# How 5% of surface energy shifts a wire's ripples

Heat a solid silicon wire of 20 nm radius to 1200 K and atoms wander along its surface. A faint ripple in its thickness then either grows or fades. The curves give the calculated rate for small ripples on a wire without facets; the vertical scale rests on rough material data.

## Two curvatures, one journey

At a neck, the surface bends tightly around the wire. This raises the energy of atoms there and drives them towards the bulges. Along the wire, however, the neck is a hollow, which draws atoms back in. For a ripple of wavelength $\lambda$, with $k=2\pi/\lambda$, the net drive is proportional to

$$\frac{1}{R^2}-s\,k^2,$$

where $R$ is the wire radius and $s$ measures what it costs to tilt the surface, with $s=1$ if the surface energy is equal at every tilt.

The drive must also move atoms. A shorter ripple has a steeper energy gradient and a shorter path to fill, and each contributes a factor $k$:

$$\text{rate}=B\,k^2\left(\frac{1}{R^2}-s\,k^2\right),$$

with $B$ setting the speed of surface diffusion.

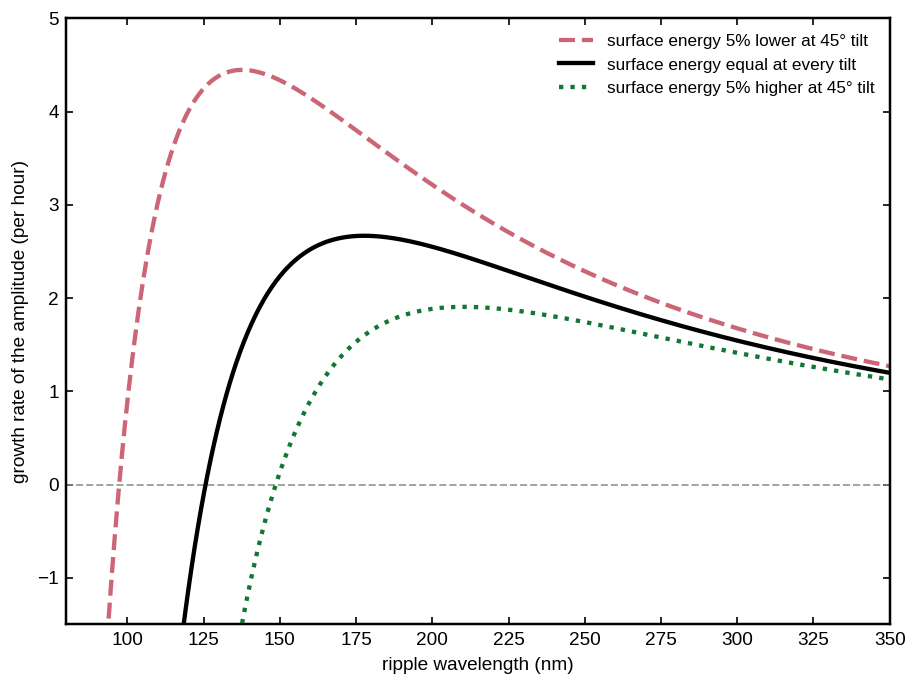

On the right, $k$ is small, so the tilt term hardly matters and the three curves draw together. Towards the left it takes over and pulls each curve below zero. Between these limits lies a peak.

## Reading the cost of tilt

The quantity $s$ isn't plotted, but the zero line reveals it. There the two terms balance, so $\lambda=2\pi R\sqrt{s}$. Read where the dashed and solid curves cross that line, divide the first wavelength by the second, and square the result. You should find $s\approx0.6$ for the dashed case: a 5% change in surface energy has made tilting 40% cheaper.

The peaks provide a check. Each lies where the tilt term has cancelled half the drive, at $k^2=1/(2sR^2)$, so its height is proportional to $1/s$. The solid and dashed peaks give $2.67/4.45\approx0.60$. The drive left over is the same at both peaks; the dashed one is higher because its atoms have less far to go.

Why such leverage? A small ripple never comes near 45°. It feels only how the surface energy starts to change around zero tilt. In this model the energy varies smoothly as $\cos4\theta$, where $\theta$ is the tilt. For a fractional change $\alpha$ at 45°, it begins as $1+4\alpha\theta^2$. The extra area of a tilted surface adds only $\theta^2/2$. Together they give

$$\frac{\theta^2}{2}(1+8\alpha),\qquad s=1+8\alpha.$$

The factor of eight turns −5% into −40%. For the dotted curve it predicts $s=1.4$, which you can test at its own crossing.